## Appendix. The Holevo bound and its gap to the accessible information

### A.1 Premises and conventions

A classical label $X$ is encoded in a quantum system, the system is measured, and the outcome $Y$ carries information about the label. We bound this information for an arbitrary ensemble and then find its maximum for two equiprobable pure states.

Throughout, $\log$ is the logarithm to base 2 and $\ln$ the natural logarithm, so that entropies are in bits, and $0\log 0=0$. The binary entropy and the von Neumann entropy are

$$h_2(p)=-p\log p-(1-p)\log(1-p),\qquad S(\rho)=-\operatorname{Tr}\rho\log\rho .$$

For density operators $\rho$ and $\sigma$ such that the support of $\rho$ lies in that of $\sigma$, the relative entropy is

$$D(\rho\|\sigma)=\operatorname{Tr}\rho\log\rho-\operatorname{Tr}\rho\log\sigma ,$$

with each logarithm taken on the support of its argument. The derivation rests on three premises.

**P1 (preparation).** The Hilbert space has finite dimension $d$. The label takes finitely many values $i$ with probabilities $p_i>0$, and for the value $i$ the system is prepared in the state $\rho_i$. The average state is $\bar\rho=\sum_i p_i\rho_i$.

**P2 (measurement).** One copy of the system is measured with a positive operator-valued measure (POVM), a finite family of operators $E_y\ge 0$ with $\sum_y E_y=\mathbf 1$ that does not depend on the label. The conditional and total probabilities of the outcome $y$ follow from the Born rule,

$$P(y|i)=\operatorname{Tr}(\rho_iE_y),\qquad q_y=\sum_i p_iP(y|i)=\operatorname{Tr}(\bar\rho E_y). \tag{A1}$$

An outcome with $q_y=0$ has $P(y|i)=0$ for every $i$ and is omitted from sums over probabilities.

**P3 (monotonicity).** We use the Lindblad–Uhlmann theorem: for every channel $\Phi$, that is, every completely positive, trace-preserving linear map,

$$D\big(\Phi(\rho)\,\|\,\Phi(\sigma)\big)\le D(\rho\|\sigma). \tag{A2}$$

By Bayes' rule the probability of the label $i$ after the outcome $y$ is $Q(i|y)=p_iP(y|i)/q_y$. The entropy of the label before the measurement is $H(X)=-\sum_i p_i\log p_i$, and its mean entropy afterwards is $H(X|Y)=-\sum_y q_y\sum_i Q(i|y)\log Q(i|y)$. The mutual information is their difference. Since $Q(i|y)/p_i=P(y|i)/q_y$, it can be written

$$I=H(X)-H(X|Y)=\sum_i p_i\sum_y P(y|i)\log\frac{P(y|i)}{q_y}. \tag{A3}$$

The accessible information $I_{\rm acc}$ is the supremum of $I$ over all POVMs allowed by P2. The Holevo quantity is

$$\chi=S(\bar\rho)-\sum_i p_iS(\rho_i). \tag{A4}$$

Both are functions of the ensemble alone.

### A.2 The Holevo bound

**Step 1: $\chi$ is a mean relative entropy.** The operator $\bar\rho-p_i\rho_i$ is a sum of positive operators, so $\bar\rho\ge p_i\rho_i$. A vector annihilated by $\bar\rho$ is therefore annihilated by $\rho_i$. Hence the support of $\rho_i$ lies in that of $\bar\rho$, and $D(\rho_i\|\bar\rho)$ is finite. By linearity of the trace,

$$\sum_i p_iD(\rho_i\|\bar\rho)=-\sum_i p_iS(\rho_i)-\operatorname{Tr}\Big[\Big(\sum_i p_i\rho_i\Big)\log\bar\rho\Big]=\chi . \tag{A5}$$

**Step 2: a measurement is a channel.** Introduce a register with one orthonormal vector $|y\rangle$ for each outcome, and define

$$\mathcal M(\rho)=\sum_y\operatorname{Tr}(\rho E_y)\,|y\rangle\langle y| .$$

Let $\{|m\rangle\}$ be an orthonormal basis of the system and put $K_{ym}=|y\rangle\langle m|\sqrt{E_y}$, where the square root exists because $E_y\ge0$. Then

$$\sum_{y,m}K_{ym}\,\rho\,K_{ym}^\dagger=\sum_y\operatorname{Tr}\big(\sqrt{E_y}\,\rho\sqrt{E_y}\big)\,|y\rangle\langle y|=\mathcal M(\rho),$$

$$\sum_{y,m}K_{ym}^\dagger K_{ym}=\sum_yE_y=\mathbf 1 .$$

The first line is a Kraus representation, which makes $\mathcal M$ completely positive. The second shows that it preserves the trace. Thus P3 applies to $\mathcal M$.

**Step 3: $I$ is the same mean taken after the channel.** The operators $\mathcal M(\rho_i)$ and $\mathcal M(\bar\rho)$ are both diagonal in the register basis, with eigenvalues $P(y|i)$ and $q_y$ by (A1). Their relative entropy is therefore

$$D\big(\mathcal M(\rho_i)\,\|\,\mathcal M(\bar\rho)\big)=\sum_yP(y|i)\log\frac{P(y|i)}{q_y},$$

which is the inner sum in (A3). Applying (A2) to each $i$, averaging with the weights $p_i$ and using (A5) gives

$$I=\sum_i p_iD\big(\mathcal M(\rho_i)\,\|\,\mathcal M(\bar\rho)\big)\le\sum_i p_iD(\rho_i\|\bar\rho)=\chi . \tag{A6}$$

**Step 4: the dimension bounds $\chi$.** The eigenvalues of $\rho_i$ lie between 0 and 1, so $S(\rho_i)\ge0$ and $\chi\le S(\bar\rho)$. Next, the trace is itself a channel, onto a one-dimensional space. It sends every state to the number 1, and $D(1\|1)=0$, so (A2) implies $D(\rho\|\sigma)\ge0$. Choosing $\rho=\bar\rho$ and $\sigma=\mathbf 1/d$ yields

$$0\le D(\bar\rho\,\|\,\mathbf 1/d)=\log d-S(\bar\rho).$$

The right side of (A6) does not depend on the POVM, so it also bounds the supremum of $I$. Under P1–P3 we have obtained the Holevo bound,

$$\boxed{\,I\le I_{\rm acc}\le\chi=S(\bar\rho)-\sum_i p_iS(\rho_i)\le\log d\,} \tag{A7}$$

**Commuting states reach the bound.** If the $\rho_i$ commute, they have a common eigenbasis $\{|m\rangle\}$. For the POVM $E_m=|m\rangle\langle m|$, the numbers $P(m|i)$ are the eigenvalues of $\rho_i$ and the $q_m$ are those of $\bar\rho$. Splitting the logarithm in (A3) then gives $I=-\sum_ip_iS(\rho_i)+S(\bar\rho)=\chi$. In particular, $d$ equiprobable orthogonal pure states have $\bar\rho=\mathbf 1/d$ and give $I=\chi=\log d$.

### A.3 The Holevo quantity of two pure states

From here on $d\ge2$, and the ensemble consists of two pure states $\rho_\pm=|\psi_\pm\rangle\langle\psi_\pm|$ with $p_\pm=1/2$, so that $H(X)=1$. The overlap $s$ is the modulus of the inner product, not its square. The phase of $|\psi_-\rangle$ does not affect $\rho_-$, and we choose it to make the inner product real and non-negative. We write

$$s=\langle\psi_+|\psi_-\rangle=\cos2\theta,\qquad c=\sqrt{1-s^2}=\sin2\theta,\qquad 0\le\theta\le\frac\pi4 .$$

The vectors $|\psi_+\rangle+|\psi_-\rangle$ and $|\psi_+\rangle-|\psi_-\rangle$ are orthogonal, with squared norms $2(1+s)=4\cos^2\theta$ and $2(1-s)=4\sin^2\theta$. Normalising them defines $|0\rangle$ and $|1\rangle$; for $s=1$ we take as $|1\rangle$ any unit vector orthogonal to $|0\rangle$. In this basis

$$|\psi_\pm\rangle=\cos\theta\,|0\rangle\pm\sin\theta\,|1\rangle . \tag{A8}$$

The off-diagonal elements of $\rho_+$ and $\rho_-$ have opposite signs and cancel in the average:

$$\bar\rho=\cos^2\theta\,|0\rangle\langle0|+\sin^2\theta\,|1\rangle\langle1|=\frac{1+s}2\,|0\rangle\langle0|+\frac{1-s}2\,|1\rangle\langle1| .$$

A pure state has zero entropy, so (A4) reduces to $S(\bar\rho)$:

$$\boxed{\,\chi=h_2\!\left(\frac{1-s}2\right)} \tag{A9}$$

### A.4 The accessible information of two pure states

We first bound $H(X|Y)$ from below for an arbitrary POVM, with any finite number of outcomes and elements of any rank. We then give a measurement that attains the bound.

**Step 1: the entropy left by one outcome.** With $q_y=[P(y|+)+P(y|-)]/2$, define

$$t_y=\frac{|P(y|+)-P(y|-)|}{2q_y},\qquad u_y=\frac{\sqrt{P(y|+)P(y|-)}}{q_y}. \tag{A10}$$

The identity $(a-b)^2+4ab=(a+b)^2$ gives $t_y^2+u_y^2=1$, so both numbers lie in $[0,1]$. The two posterior probabilities $Q(\pm|y)=P(y|\pm)/(2q_y)$ sum to 1 and differ by $t_y$. They are therefore $(1+t_y)/2$ and $(1-t_y)/2$ in some order. Because $h_2(p)=h_2(1-p)$, the order does not affect their entropy, and

$$H(X|Y)=\sum_yq_y\,g(u_y),\qquad g(u)=h_2\!\left(\frac{1-\sqrt{1-u^2}}2\right). \tag{A11}$$

An outcome with $u_y=0$ identifies the state and leaves the entropy $g(0)=0$. An outcome with $u_y=1$ leaves both states equally probable, with $g(1)=1$.

**Step 2: the overlap bounds the mean of $u_y$.** The Cauchy–Schwarz inequality for the vectors $\sqrt{E_y}\,|\psi_+\rangle$ and $\sqrt{E_y}\,|\psi_-\rangle$ reads

$$|\langle\psi_+|E_y|\psi_-\rangle|\le\sqrt{P(y|+)P(y|-)}=q_yu_y .$$

Insert $\mathbf 1=\sum_yE_y$ into the inner product of the two states and use the triangle inequality:

$$s=\Big|\sum_y\langle\psi_+|E_y|\psi_-\rangle\Big|\le\sum_yq_yu_y\equiv B . \tag{A12}$$

As a mean of numbers in $[0,1]$, $B$ lies in that interval too.

**Step 3: $g$ is increasing and convex.** Define

$$f(t)=1-h_2\!\left(\frac{1-t}2\right)=\frac{(1+t)\ln(1+t)+(1-t)\ln(1-t)}{2\ln2}.$$

Differentiation gives

$$f'(t)=\frac1{2\ln2}\ln\frac{1+t}{1-t}=\frac{\operatorname{artanh}t}{\ln2}. \tag{A13}$$

For $0<u<1$ put $t=\sqrt{1-u^2}$, so that $g(u)=1-f(t)$ and $dt/du=-u/t$. The chain rule yields

$$g'(u)=\frac{u\operatorname{artanh}t}{t\ln2}>0 .$$

For the second derivative we use $d(\operatorname{artanh}t)/dt=1/(1-t^2)=1/u^2$ and then $t^2+u^2=1$:

$$g''(u)=\frac1{\ln2}\left[\frac{\operatorname{artanh}t}{t}-\frac{u^2}{t}\left(\frac1{t\,u^2}-\frac{\operatorname{artanh}t}{t^2}\right)\right]=\frac{\operatorname{artanh}t-t}{t^3\ln2}. \tag{A14}$$

The series $\operatorname{artanh}t=t+t^3/3+t^5/5+\dots$ has positive terms, so $g''>0$. Since $g$ is continuous at the end points, it is strictly increasing and strictly convex on $[0,1]$.

**Step 4: the bound.** Jensen's inequality for the convex function $g$ with weights $q_y$, followed by (A12) and the fact that $g$ increases, gives

$$H(X|Y)=\sum_yq_y\,g(u_y)\ge g(B)\ge g(s). \tag{A15}$$

Hence $I\le1-g(s)$ for every POVM. By strict convexity, the first inequality is an equality precisely when all the $u_y$ are equal. By strict monotonicity, the second is an equality precisely when $B=s$. A POVM therefore attains the bound precisely when $u_y=s$ for every outcome that occurs.

**Step 5: a measurement that attains it.** Take the projectors onto the orthonormal vectors

$$|e_\pm\rangle=\frac{|0\rangle\pm|1\rangle}{\sqrt2}, \tag{A16}$$

which we call the symmetric measurement. If $d>2$, this POVM and those below are completed by the projector onto the orthogonal complement of $|0\rangle$ and $|1\rangle$, an outcome of probability zero. From (A8), the outcome agrees with the label with probability $(\cos\theta+\sin\theta)^2/2=(1+c)/2$. It disagrees with probability

$$P_{\rm err}=\frac{(\cos\theta-\sin\theta)^2}2=\frac{1-c}2 .$$

Both outcomes have $q_y=1/2$, and (A10) gives $u_y=\sqrt{(1+c)(1-c)}=s$ for each. The condition of Step 4 is met, so the supremum is a maximum and equals

$$\boxed{\,I_{\rm acc}=1-h_2\!\left(\frac{1-\sqrt{1-s^2}}2\right)} \tag{A17}$$

**The condition $B=s$ is not sufficient.** For $0<s<1$, two further measurements on the plane of the states reach equality in (A12) and fall short in Jensen's inequality.

The *aligned measurement* projects onto $|\psi_-\rangle$ and onto the vector orthogonal to it. The first outcome has probability 1 for the label $-$ and $s^2$ for the label $+$, so it has $q=(1+s^2)/2$ and $u=2s/(1+s^2)$. The second cannot occur for the label $-$ and has $u=0$. Thus $B=s$. The smaller posterior probability after the first outcome is $s^2/(1+s^2)$, and

$$I_{\rm al}=1-\frac{1+s^2}2\,h_2\!\left(\frac{s^2}{1+s^2}\right). \tag{A18}$$

The *unambiguous measurement* is built from the unit vectors $|w_\pm\rangle=\sin\theta\,|0\rangle\pm\cos\theta\,|1\rangle$, which satisfy $\langle w_\pm|\psi_\mp\rangle=0$ and $\langle w_\pm|\psi_\pm\rangle=c$. Its three elements are

$$E_\pm=\frac{|w_\pm\rangle\langle w_\pm|}{1+s},\qquad E_?=\frac{2s}{1+s}\,|0\rangle\langle0| .$$

They are positive, and they sum to the identity on the plane because $2\sin^2\theta=1-s$ and $2\cos^2\theta=1+s$. For either label the matching outcome occurs with probability $c^2/(1+s)=1-s$ and has $u=0$. The inconclusive outcome takes the remaining probability $s$ and has $u=1$. Again $B=s$, and (A11) gives

$$I_{\rm un}=1-s . \tag{A19}$$

In both measurements the $u_y$ differ from one another, so $I_{\rm al}$ and $I_{\rm un}$ are strictly smaller than $I_{\rm acc}$.

### A.5 The gap

In terms of $f$, the results (A9) and (A17) read $\chi=1-f(s)$ and $I_{\rm acc}=f(c)$. The gap is therefore

$$\Delta=\chi-I_{\rm acc}=1-f(s)-f(c),\qquad s^2+c^2=1 . \tag{A20}$$

To find its sign and its maximum, integrate the series of $\operatorname{artanh}t$ in (A13) term by term, starting from $f(0)=0$:

$$f(t)=\sum_{k=1}^\infty a_kt^{2k},\qquad a_k=\frac1{2k(2k-1)\ln2}. \tag{A21}$$

The coefficients are positive and summable, so the series converges uniformly on $[0,1]$ and holds at $t=1$ by continuity. There it gives $\sum_ka_k=f(1)=1$. We replace the 1 in (A20) by this sum and put $x=s^2$. The term with $k=1$ cancels, leaving

$$\Delta=\sum_{k=2}^\infty a_k\left[1-x^k-(1-x)^k\right]. \tag{A22}$$

Three consequences follow.

**The gap is positive unless the states commute.** For $0<x<1$ and $k\ge2$ we have $x^k+(1-x)^k<x+(1-x)=1$, so every bracket in (A22) is positive. At $x=0$ and $x=1$ every bracket vanishes. From (A8) the commutator of the states is

$$[\rho_+,\rho_-]=sc\,\big(|1\rangle\langle0|-|0\rangle\langle1|\big),$$

which vanishes at the same two points. For two equiprobable pure states, then, $I_{\rm acc}=\chi$ holds precisely when they are orthogonal or identical.

**The gap is largest at $s^2=1/2$.** For $k\ge2$ the function $x^k+(1-x)^k$ is strictly convex and symmetric about $x=1/2$, so it has its single minimum there. All brackets in (A22) reach their maxima at this same point, where $s=c$. Hence

$$\Delta_{\max}=1-2f\!\left(\frac1{\sqrt2}\right)=2\,h_2\!\left(\frac{1-1/\sqrt2}2\right)-1 . \tag{A23}$$

**The accessible fraction of $\chi$ tends to zero as the states merge.** Since $t^{2k}\le t^2$ on $[0,1]$ and the $a_k$ sum to 1, (A21) gives $f(t)\le t^2$. Applying this to $f(c)$ and to $f(s)$ yields

$$I_{\rm acc}\le1-s^2\le\chi . \tag{A24}$$

For $s<1$ put $\eta=(1-s)/2$. Then $1-s^2=4\eta(1-\eta)\le4\eta$, while $\chi=h_2(\eta)\ge\eta\log(1/\eta)$. Therefore

$$\frac{I_{\rm acc}}{\chi}\le\frac4{\log(1/\eta)}\longrightarrow0\qquad(s\to1).$$

No positive constant $\kappa$ can thus make $I_{\rm acc}\ge\kappa\chi$ true for all ensembles.

The curves of $\chi$ and $I_{\rm acc}$, plotted against the overlap $s$ of two equiprobable pure states, meet only for orthogonal states, at 1 bit, and for identical states, at zero. In between, the gap $\Delta$ rises to a single maximum of 0.2018 bit at $s=1/\sqrt2$. The aligned and unambiguous measurements, (A18) and (A19), stay below $I_{\rm acc}$ throughout $0<s<1$.

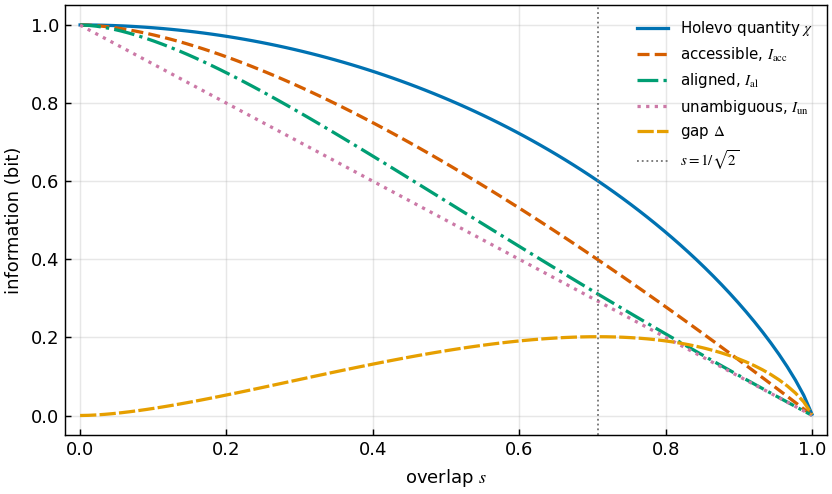

### A.6 Illustration: two photon polarisations 45° apart

Consider one photon in a fixed spatial and temporal mode, so that polarisation is its degree of freedom and $d=2$. We assume lossless optics and detectors that register each photon and give no false counts. Linear polarisation at the angle $\varphi$ from the horizontal is the state

$$|\varphi\rangle=\cos\varphi\,|\mathrm H\rangle+\sin\varphi\,|\mathrm V\rangle,\qquad\langle\varphi|\varphi'\rangle=\cos(\varphi-\varphi'),$$

where H and V denote horizontal and vertical polarisation. With equal probabilities the sender prepares $|\psi_-\rangle=|\mathrm H\rangle$ or the polarisation $|\psi_+\rangle$ at 45°. The overlap is $s=1/\sqrt2$, or 0.7071, and $c$ has the same value. The vector $|0\rangle$ is the polarisation along the bisector, at 22.5°.

The average state has the eigenvalues 0.8536 and 0.1464. By (A9), the Holevo quantity $\chi$ is 0.6009 bit, below the dimensional limit $\log2=1$ bit.

The symmetric measurement (A16) is a polarising beam splitter with a detector at each output and with its axes at 67.5° and -22.5°, for the outcomes $+$ and $-$ respectively. Its outcome disagrees with the label with probability 0.1464. By (A17), the accessible information is 0.3991 bit per photon. The aligned measurement is the same beam splitter with horizontal and vertical axes. The table compares both with the unambiguous measurement, using (A17)–(A19).

| Measurement | Entropy left in the label (bit) | $I$ (bit) | $\chi-I$ (bit) |
|---|---|---|---|
| Symmetric | 0.6009 | 0.3991 | 0.2018 |
| Aligned | 0.6887 | 0.3113 | 0.2896 |
| Unambiguous | 0.7071 | 0.2929 | 0.3080 |

Because $s=c$, we have $\chi+I_{\rm acc}=1-f(s)+f(c)=1$, so the two quantities lie symmetrically about the value $1-s^2=1/2$ that separates them in (A24). The best measurement on the photon yields 66.4% of $\chi$. The remaining 0.2018 bit is the value (A23), the largest gap that two equiprobable pure states can have.